# Largest monoenergetic ion fraction allowed by charge balance

## 1. Model and conventions

A wafer faces a plasma of electrons (mass $m$) and singly charged positive ions (mass $M$). The elementary charge is $q$, and $e$ is the base of the natural logarithm. The bulk density is $n_0$. The electron temperature is written as a voltage, $\theta=k_BT_e/q$. The wafer lies a voltage $V(t)\ge0$ below the plasma potential, and $\eta=V/\theta$ is the reduced barrier. The bias has period $\tau$, and $\langle\cdot\rangle$ is the period average.

Premises:

- **P1.** The wafer is a planar equipotential, fed through a capacitor that passes no direct current. It absorbs every particle that reaches it and emits none. The state is periodic.
- **P2.** The plasma potential, $n_0$ and $\theta$ are constant in time.
- **P3.** Ions start at rest and fall without collisions through a presheath drop $\theta/2$, reaching the Bohm speed $u_B=\sqrt{q\theta/M}$. Boltzmann's relation and quasineutrality give the edge density $n_s=e^{-1/2}n_0$. The current density $J_i=qn_su_B$ reaches the wafer at every phase of the bias.
- **P4.** The electrons are Maxwellian, and those able to climb the barrier $V$ are collected.
- **P5.** An ion crosses the sheath instantaneously and arrives with energy $qV(t)$.

By P4 the magnitude of the electron current density is

$$J_e=qn_0\sqrt{\frac{m}{2\pi q\theta}}\int_{\sqrt{2qV/m}}^{\infty}v\,e^{-mv^2/2q\theta}\,dv=J_0e^{-\eta},\qquad J_0=qn_0\sqrt{\frac{q\theta}{2\pi m}}.$$

By P3 and P5, the fraction of ions in an energy range equals the fraction of the period that $qV$ spends in that range.

**Setting.** HBr⁺ ions ($M$ = 80.91 amu) strike a silicon wafer. Under P1 no material constant of silicon enters. The model plasma has the assumed values $\theta$ = 3 V and $n_0$ = 10¹⁷ m⁻³. The high-energy level is $V_H$ = 200 V and the period is 4.0 µs. Numbers that rest on assumed parameters belong to the model.

## 2. Dimensional analysis

The currents are built from $n_0$, $q\theta$, $m$ and $M$, apart from a common factor $q$. These four quantities span three dimensions, so they form one group, $m/M$. The ratio of the currents is therefore independent of density and temperature:

$$\beta\equiv\frac{J_i}{J_0}=e^{-1/2}\sqrt{2\pi}\sqrt{\frac{m}{M}}.\tag{1}$$

The constant $e^{-1/2}$ is 0.61.

A pulsed waveform alternates between a plateau at $V_H$ and a collecting level $V_L$, joined by two edges of duration $t_r$ each. Add the coupling capacitance per area $c$ and an ion transit time $t_i$. The nine quantities $J_i,J_0,\theta,V_H,V_L,c,\tau,t_r,t_i$ span three dimensions: current density, voltage and time. Buckingham's theorem leaves six groups.

| Group | Meaning | Ideal limit |
|---|---|---|
| $\beta$ | ion current over thermal electron current | fixed by $M$ |
| $\eta_H=V_H/\theta$ | depth of the plateau | $\infty$ |
| $\eta_L=V_L/\theta$ | barrier during collection | $0$ |
| $\rho=2t_r/\tau$ | share of the period spent on edges | $0$ |
| $\kappa=\tau/t_c$, with $t_c=c\theta/J_i$ | ion charge per period, in units of $c\theta$ | $0$ |
| $\nu=t_i/\tau$ | transit time in periods | $0$ |

## 3. The bound

By P1 the net charge collected in a period vanishes, $\langle J_e\rangle=J_i$. Hence

$$\langle e^{-\eta}\rangle=\beta.\tag{2}$$

A constant barrier must take the floating value $\eta_f=\ln(1/\beta)$. A plateau deeper than $\eta_f$ must be offset by an interval with $\eta<\eta_f$.

Take any waveform with $\eta\ge\eta_L$ throughout, where $\eta_L<\eta_f<\eta_H$. Let $f$ be the fraction of the period with $\eta\ge\eta_H$, and put $d=1-f$. The integrand in (2) is at most $e^{-\eta_H}$ during $f$ and at most $e^{-\eta_L}$ during $d$. So $\beta\le fe^{-\eta_H}+de^{-\eta_L}$, or

$$d\ge d_{\min}=\frac{\beta-e^{-\eta_H}}{e^{-\eta_L}-e^{-\eta_H}}.\tag{3}$$

Equality holds for the rectangular waveform that switches between $\eta_L$ and $\eta_H$.

Now raise the wafer to plasma potential during collection ($\eta_L=0$) and let the plateau repel all electrons ($\eta_H\to\infty$). Then $d_{\min}=\beta$, and under P1–P5 the largest fraction of ions in the high-energy peak is

$$\boxed{f_{\max}=1-e^{-1/2}\sqrt{2\pi}\sqrt{\frac{m}{M}}}\tag{4}$$

For HBr⁺, $\beta$ = 0.396 % and $f_{\max}$ = 99.60 %. In the model plasma $J_i$ = 18.4 A/m², $J_0$ = 4640 A/m², and the floating drop is $\theta\eta_f$ = 16.6 V. Collection takes at least $\beta\tau$ = 15.8 ns of each period.

## 4. Ion mass and composition

The lost fraction scales as $M^{-1/2}$: a fourfold mass halves it and raises $\eta_f$ by $\ln2$. The bound (4) would fall to zero at $M/m=2\pi/e$, which lies far below the mass ratio of H⁺. Every ion is thus in the regime of small $\beta$.

| Ion | $M$ (amu) | $\beta$ (%) | $f_{\max}$ (%) | $\eta_f$ |
|---|---|---|---|---|
| H⁺ | 1.008 | 3.55 | 96.45 | 3.34 |
| HBr⁺ | 80.91 | 0.396 | 99.60 | 5.53 |
| Br₂⁺ | 159.81 | 0.282 | 99.72 | 5.87 |

For a mixture, let each species fall through the same presheath drop, so that each enters at its own Bohm speed. The currents add. If H⁺ makes up a share $\xi$ of the edge density and HBr⁺ the rest,

$$\beta_{\rm mix}=\beta\left[1+\xi\left(\sqrt{M/M_{\rm H}}-1\right)\right].$$

The loss doubles at $\xi=(\sqrt{M/M_{\rm H}}-1)^{-1}$, which is 12.6 %. The remaining sections take $\xi=0$.

## 5. The two voltage levels

Measure both levels from the floating value: $a=\eta_f-\eta_L>0$ and $b=\eta_H-\eta_f>0$. Dividing the numerator and denominator of (3) by $\beta$ removes the mass:

$$d_{\min}=\frac{1-e^{-b}}{e^{a}-e^{-b}}.\tag{5}$$

The mass returns through the constraint $a\le\eta_f$.

**Deep plateau, $b\gg1$.** Expansion in $e^{-b}$ gives

$$d_{\min}=e^{-a}\left[1-(1-e^{-a})e^{-b}+O(e^{-2b})\right].$$

The correction is negative because electrons collected on the plateau shorten the required interval. In the setting $\eta_H$ = 66.7 and $e^{-b}$ = 2.8 × 10⁻²⁷.

**Shallow plateau, $b\coth(a/2)\ll1$.** The numerator of (5) is $b-b^2/2+\dots$ and the denominator is $e^a-1+b+\dots$, so

$$d_{\min}=\frac{b}{e^a-1}\left[1-\frac b2\coth\frac a2+O(b^2)\right].$$

The loss vanishes as $b\to0$: a floating wafer receives all its ions at one energy, $q\theta\eta_f$.

**Crossover in $b$.** The loss reaches half its deep-plateau value at $b=\ln(2-e^{-a})$. For $\eta_L=0$ this is $V_H$ = 18.7 V.

**Strong collection, $a\gg1$.** Expansion in $e^{-a}$ gives

$$d_{\min}=(1-e^{-b})\,e^{-a}\left[1+e^{-a-b}+\dots\right].$$

For a deep plateau $d_{\min}=\beta e^{\eta_L}$. Each further $\theta\ln2$ of residual barrier, here 2.08 V, doubles the loss.

If the presheath drop stays in front of the wafer as a barrier to electrons, the effective $\eta_L$ cannot fall below $1/2$. The factor $e^{-1/2}$ then cancels, and the bound tightens to $d_{\min}=\sqrt{2\pi(m/M)}$, which is 0.653 % for HBr⁺.

**Weak collection, $a\coth(b/2)\ll1$.** Now the peak itself is small:

$$1-d_{\min}=\frac{a}{1-e^{-b}}\left[1-\frac a2\coth\frac b2+O(a^2)\right].$$

**Crossover in $a$.** For a deep plateau the two peaks hold equal numbers of ions at $a=\ln2$, that is at $V_L$ = 14.5 V.

In the pulsed waveforms below the plateau is deep: terms of order $e^{-\eta_H}$ are dropped.

## 6. Waveform shape

### Linear edges

Let $\eta$ run linearly between $0$ and $\eta_H$ on each edge. The mean of $e^{-\eta}$ over an edge is $1/\eta_H$. With a flat collecting fraction $d_c$, equation (2) reads $d_c+\rho/\eta_H=\beta$. The plateau holds $f=1-d_c-\rho$, so

$$1-f=\beta+\rho\left(1-\frac1{\eta_H}\right),\qquad\rho\le\beta\eta_H.\tag{6}$$

An edge costs its full duration but collects electrons at $1/\eta_H$ of the thermal rate.

- For $\rho\ll\beta$, charge balance sets the loss, and (6) gives the linear correction.
- The loss doubles at $\rho=\beta\eta_H/(\eta_H-1)$.
- At $\rho=\beta\eta_H$ the edges collect all the electrons required, and $d_c=0$.
- For larger $\rho$ the pulse is a triangle that turns before reaching plasma potential. Its tip $\eta_L$ is the root below $\eta_f$ of $\rho e^{-\eta_L}=\beta(\eta_H-\eta_L)$. The loss is $\rho$, independent of the ion mass.

With an assumed edge time $t_r$ = 10 ns, $\rho$ = 0.500 %. This is below $\beta\eta_H$ = 26.4 %, and (6) gives a loss of 0.888 %.

### Sinusoid

Take $\eta=\eta_L+\eta_\omega(1-\cos\omega t)$ with amplitude $\eta_\omega$ and $\omega=2\pi/\tau$. The integral representation of the modified Bessel function $I_0$ turns (2) into $e^{-\eta_L-\eta_\omega}I_0(\eta_\omega)=\beta$. Thus $\eta_L=\eta_f-\eta_\omega+\ln I_0(\eta_\omega)$, with the limits

$$\eta_L=\eta_f-\eta_\omega+\frac{\eta_\omega^2}{4}+\dots\quad(\eta_\omega\ll1),$$

$$\eta_L=\eta_f-\frac{1}{2}\ln(2\pi\eta_\omega)+\frac{1}{8\eta_\omega}+\dots\quad(\eta_\omega\gg1).$$

The approach to plasma potential changes from linear to logarithmic at $\eta_\omega$ of order one.

A sinusoid has no plateau, so count the ions within $w\le 2\eta_\omega$ of the largest barrier. The condition $\eta_\omega(1+\cos\omega t)\le w$ holds for a fraction

$$f_{\sin}=\frac2\pi\arcsin\sqrt{\frac{w}{2\eta_\omega}}=\frac1\pi\sqrt{\frac{2w}{\eta_\omega}}\left[1+\frac{w}{12\eta_\omega}+\dots\right].$$

Choose an energy window of relative width $\delta$ = 2 %, so that $w=\delta\eta_H$, and match the largest barrier to the plateau, $\eta_L+2\eta_\omega=\eta_H$. Then $\eta_\omega$ = 31.9, $\eta_L$ = 2.89 and $f_{\sin}$ = 9.24 %. This is less than a tenth of $f_{\max}$.

## 7. Coupling capacitance

Let $U(t)$ be the source voltage and $\Phi_w$ the wafer potential. Take the displacement current through the sheath as zero. The capacitor then obeys $c\,d(\Phi_w-U)/dt=J_i-J_e$. By P2, $d\Phi_w=-\theta\,d\eta$. With the phase $x=t/\tau$,

$$\frac{d\eta}{dx}=-\frac1\theta\frac{dU}{dx}+\kappa\left(\frac{e^{-\eta}}{\beta}-1\right).\tag{7}$$

**Two ramps.** A constant barrier other than $\eta_f$ requires a sloping source:

$$\frac{dU}{dt}=-\frac{J_i}{c}\ \ \text{on the plateau},\qquad\frac{dU}{dt}=\frac{J_i}{c}\left(\frac1\beta-1\right)\ \ \text{at }\eta=0.$$

With both ramps, and instantaneous steps between them, (4) is reached at any $\kappa$. For an assumed $c$ = 10⁻⁵ F/m², $t_c$ = 1.63 µs and $\kappa$ = 2.45. The source must fall at 1.84 V/µs on the plateau and rise at 462 V/µs during collection.

**Flat source during collection.** Keep the plateau ramp, step the wafer to $\eta=0$ at $x=0$, and hold $U$ constant for a fraction $d$. The collected electrons now rebuild the barrier. In the variable $y=e^{\eta}$, equation (7) is linear, $dy/dx=\kappa(1/\beta-y)$, with solution

$$y=\frac1\beta-\left(\frac1\beta-1\right)e^{-\kappa x}.$$

The plateau delivers a charge $J_i(1-d)\tau$ per area. Removing it raises $\eta$ by $\kappa(1-d)$, so $y(d)=e^{\kappa(1-d)}$. Multiplying this condition by $\beta e^{\kappa d}$ gives $e^{\kappa d}=1+\beta(e^\kappa-1)$. Therefore

$$d=\frac{g(\kappa)}{\kappa},\qquad g(\kappa)=\ln\left[1+\beta(e^\kappa-1)\right].\tag{8}$$

**Small $\kappa$.** Since $g(0)=0$, $g'(0)=\beta$ and $g''(0)=\beta(1-\beta)$,

$$d=\beta\left[1+\tfrac{1}{2}(1-\beta)\kappa+O(\kappa^2)\right].$$

**Large $\kappa$, $\beta e^\kappa\gg1$.** Write $g=\kappa-\eta_f+\ln[1+(1/\beta-1)e^{-\kappa}]$. Then

$$f=\frac1\kappa\left[\eta_f-\left(\frac1\beta-1\right)e^{-\kappa}+\dots\right].$$

During collection the barrier cannot rise beyond $\eta_f$. The plateau therefore lasts at most $\eta_ft_c$, here 9.03 µs, however long the period.

**Crossovers.** Solving $d=2\beta$ numerically gives $\kappa_2$ = 1.26 for HBr⁺. Setting $d=1/2$ gives $e^{\kappa/2}-1=\beta(e^\kappa-1)$, so $\kappa=2\ln(1/\beta-1)$, which is 11.1. At the working period, (8) gives $d$ = 1.68 %.

## 8. Ion transit time

Replace P5 by:

- **P5′.** An ion arrives with $q$ times the mean of $V$ over the preceding interval $t_i$. The time $t_i$ is fixed and equals the transit time of a static Child sheath with drop $V_H$.

### Size of $t_i$

The Child sheath is collisionless and free of electrons, with zero field and zero ion speed at its edge. With thickness $s$ and final speed $v_H=\sqrt{2qV_H/M}$, Child's law reads $J_i=4\varepsilon_0v_HV_H/9s^2$. The potential drop grows as $z^{4/3}$ with distance $z$ from the edge, so the speed is $v_H(z/s)^{2/3}$. Integrating $dz/v$ gives

$$t_i=\frac{3s}{v_H}=\sqrt2\,(2\eta_H)^{1/4}\frac{\lambda_s}{u_B},\qquad\lambda_s=\sqrt{\frac{\varepsilon_0\theta}{qn_s}}.\tag{9}$$

In the setting $s$ = 0.967 mm, $t_i$ = 133 ns and $\nu$ = 3.32 %.

### Short transit

Take the rectangular waveform with $V_L=0$ and $d=\beta$. An ion whose crossing overlaps the collecting interval for a time $t_o$ lacks the fraction $t_o/t_i$ of the energy $qV_H$.

For $\beta+\nu\le1$, the overlap $t_o/\tau$ as a function of arrival phase is a trapezoid. Its base is $\beta+\nu$, its slopes are $\pm1$ and its height is $\min(\beta,\nu)$.

Count an ion in the peak if its energy deficit is at most $\delta$, with $\delta<1/2$. The lost fraction is the width of the trapezoid at height $\delta\nu$:

$$1-f=\beta+(1-2\delta)\,\nu,\qquad\nu<\beta/\delta.\tag{10}$$

The flat top of the trapezoid forms a second peak, whose position marks three regimes.

- For $\nu<\beta$ it lies at zero energy, and the loss tends to $\beta$ as $\nu\to0$.
- For $\beta<\nu<\beta/\delta$ it lies at $qV_H(1-\beta/\nu)$ and holds a fraction $\nu-\beta$ of the ions.
- For $\nu\ge\beta/\delta$ it lies inside the window, and $f=1$.

The setting is in the middle regime. The second peak is at 176 eV, and (10) gives a loss of 3.58 %.

### Long transit

A crossing consists of whole periods, which give every ion the same overlap, and a remainder whose overlap lies between $0$ and $\beta\tau$. For any $\nu$ the mean energy and the full spread therefore satisfy

$$\bar E=qV_H(1-\beta),\qquad\Delta E\le qV_H\,\beta/\nu.$$

As $\nu\to\infty$ all ions merge into one peak. Charge balance still fixes the collecting time, but it now lowers the energy of every ion by the fraction $\beta$. For this rectangular waveform, with one collecting interval per period, the peak fraction stays below (4) in the range of (10).

## 9. Best period with a flat collecting source

A long period reduces $\nu$ but increases $\kappa$. Take the source of equation (8), instantaneous edges and $\delta\to0$. An ion then belongs to the peak if its crossing avoids the collecting interval altogether. As long as the result is below one, the lost fraction is

$$\ell=d+\nu=\frac{g(\kappa)+\mu}{\kappa},\qquad\mu=\frac{t_i}{t_c}=\sqrt2\,(2\eta_H)^{1/4}\frac{\varepsilon_0}{c\lambda_s}.\tag{11}$$

The group $\mu$ contains neither the period nor the ion mass. It scales as $n_0^{1/2}V_H^{1/4}\theta^{-3/4}c^{-1}$.

The condition $d\ell/d\kappa=0$ reads $\kappa g'-g=\mu$. Since $g''>0$, the left side rises monotonically from $0$ to $\eta_f$. There is thus one minimum for $0<\mu<\eta_f$, and its value is $\ell_*=g'(\kappa_*)$. Inverting this relation and substituting gives

$$\kappa_*=\ln\frac{\ell_*(1-\beta)}{\beta(1-\ell_*)},\qquad\mu=\ell_*\ln\frac{\ell_*}{\beta}+(1-\ell_*)\ln\frac{1-\ell_*}{1-\beta}.\tag{12}$$

**Small $\mu$, $\mu\ll\beta$.** The expression for $\mu$ and its slope vanish at $\ell_*=\beta$, where its second derivative is $1/[\beta(1-\beta)]$. Hence

$$\ell_*=\beta+\sqrt{2\beta(1-\beta)\,\mu}+O(\mu).$$

The excess over the ideal loss falls as $c^{-1/2}$.

**Crossover.** The best loss is $2\beta$ at $\mu=(2\ln2-1)\beta$, to first order in $\beta$.

**Large $\mu$.** As $\mu\to\eta_f$, $\ell_*\to1$. For $\mu\ge\eta_f$ the transit time exceeds every attainable plateau length, and no ion receives the full energy.

In the setting $\mu$ = 0.0814, which is 20.6 times $\beta$. Equation (12) gives $\kappa_*$ = 2.58, a best period of 4.21 µs and a peak fraction $1-\ell_*$ = 95.0 %. Bringing the loss down to $2\beta$ requires $c$ = 5.3 × 10⁻⁴ F/m².

## 10. Crossover periods for HBr⁺

Each row adds one effect to the ideal loss of 0.396 %. The crossover is the period at which that effect doubles the loss.

| Effect | Loss at the working period (%) | Crossover period | Value (µs) | Loss is below $2\beta$ at |
|---|---|---|---|---|
| Linear edges, (6) | 0.888 | $2t_r(1-1/\eta_H)/\beta$ | 4.98 | longer periods |
| Flat collecting source, (8) | 1.68 | $\kappa_2t_c$ | 2.06 | shorter periods |
| Ion transit, (10) | 3.58 | $(1-2\delta)\,t_i/\beta$ | 32.2 | longer periods |

At fixed plasma conditions and voltages, $t_i\propto M^{1/2}$ and $\beta\propto M^{-1/2}$. The edge crossover therefore grows as $M^{1/2}$ and the transit crossover as $M$. A heavier ion has a higher bound, but needs a longer period to approach it.

In the setting, with the assumed $c$ = 10⁻⁵ F/m², the capacitor crossover lies below the transit crossover. For these parameters and a flat collecting source, no period keeps both excesses below $\beta$ while the two peaks stay resolved.

The period $\tau$ is varied in the plot of these losses for HBr⁺ in the model plasma, with $V_H$ = 200 V, $t_r$ = 10 ns, $c$ = 10⁻⁵ F/m² and $\delta$ = 2 % held fixed. As the period grows, the edge and transit losses fall toward $\beta$ while the loss of the flat collecting source rises, and each crosses $2\beta$ at its crossover period. The combined loss (11), which takes instantaneous edges and $\delta\to0$, has its minimum of 5.0 % at 4.21 µs, far above $2\beta$.

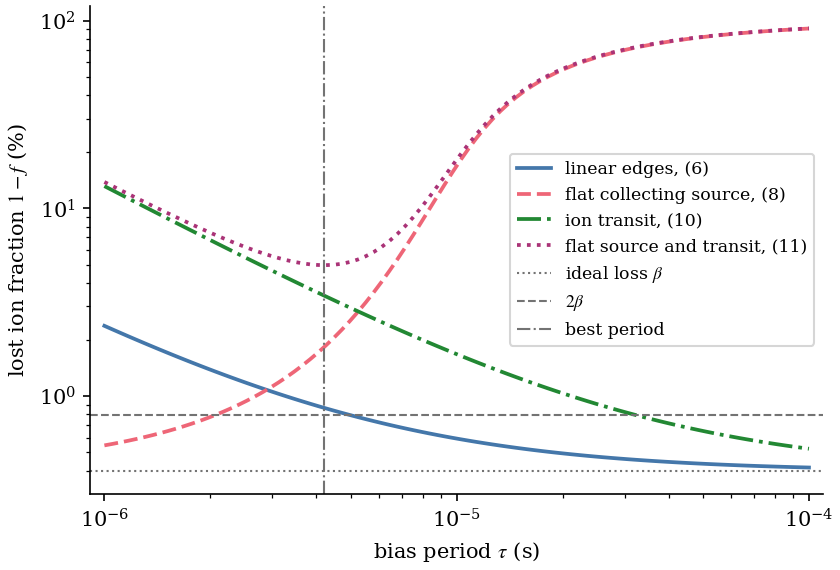

With both ramps the capacitor restriction disappears. The peak fraction then tends to 99.60 % for periods much longer than 32.2 µs. For the rectangular waveform at periods below $\delta t_i/\beta$ = 0.671 µs, transit averaging confines all ions to an energy range no wider than $\delta qV_H$.